**Spin projection after variation** turns an unrestricted Hartree–Fock determinant into a state of definite total spin. The orbitals are optimized first. Components with the wrong spin are then deleted, the remainder is renormalized, and the orbitals are left as they were. Two quantities govern the effect: the target spin $S$, and the spin contamination $\Delta=\langle S^2\rangle-S(S+1)$ (in units of $\hbar^2$) of the determinant supplied.

The nitrogen atom, with three parallel 2p electrons, shows how differently two properties respond. One is the squared norm. The other is the contact density, the spin-up minus spin-down density at the nucleus, which sets the isotropic hyperfine coupling.

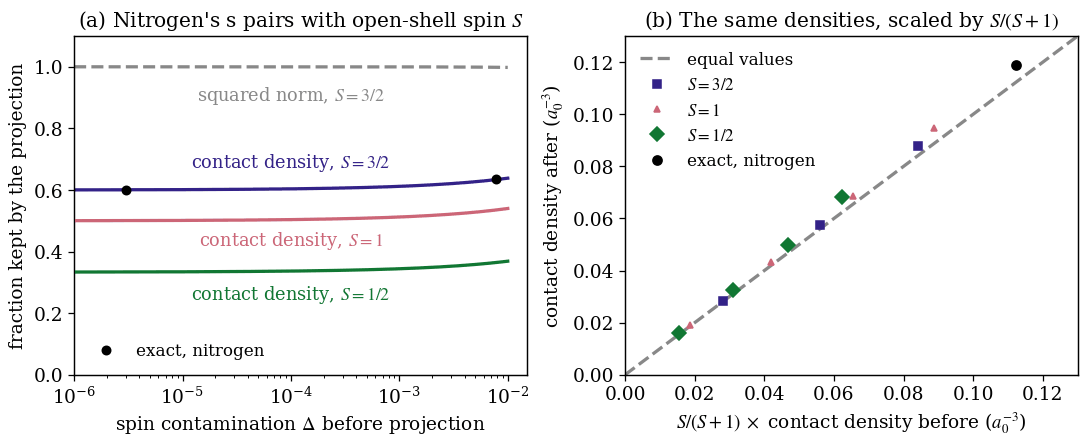

In panel (a), the coloured curves use nitrogen's paired s orbitals with the strength of their spin polarization varied. Those for $S=1$ and $S=1/2$ are model cases, not other atoms. The black points are exact projections for nitrogen, with a weakened polarizing field (left) and the full one (right).

For the quartet, projection deletes a weight $\Delta/5$, only 0.2 % at $\Delta=0.01$, so the dashed line stays flat. The contact density behaves otherwise. Follow the coloured curves to the left: they level off at three separate heights, none of them near 1. The wrong-spin amplitude scales as $\sqrt\Delta$ and its weight as $\Delta$, but the contact density comes from interference between the polarized part and the unpolarized reference, which also scales as $\sqrt\Delta$. Deleted and total density therefore shrink together, and their ratio survives.

**Target spin.** The plateau height is $S/(S+1)$. Polarization couples an s pair as a triplet to the open shell, and only this share of the interference belongs to total spin $S$; the rest belongs to $S+1$. A higher target spin thus retains more. The rule covers the density from polarized pairs. An unpaired electron in an s orbital adds a direct term that is not reduced in this way; nitrogen's 2p electrons, with a node at the nucleus, add none.

**Polarization strength.** Panel (b) multiplies the unprojected density by the plateau factor, so a case obeying the simple rule lies on the diagonal. Stronger polarization moves points outward and above it. The last green diamond sits about $0.006\,a_0^{-3}$ too high ($a_0$ is the Bohr radius). This excess comes mostly from pairs with parallel spins, which projection mixes in. Their density grows as the square of the polarization amplitude, the main part only linearly. As polarization weakens, the excess therefore becomes a smaller share of the whole, and the green curve in (a) sinks from about 0.37 to its plateau at 1/3.

For nitrogen itself, the black point in (b) lies at about 0.112 horizontally, so the density before projection was $0.112/(3/5)\approx0.187\,a_0^{-3}$. Dividing the point's vertical coordinate by this value recovers the height of the right-hand black point in (a).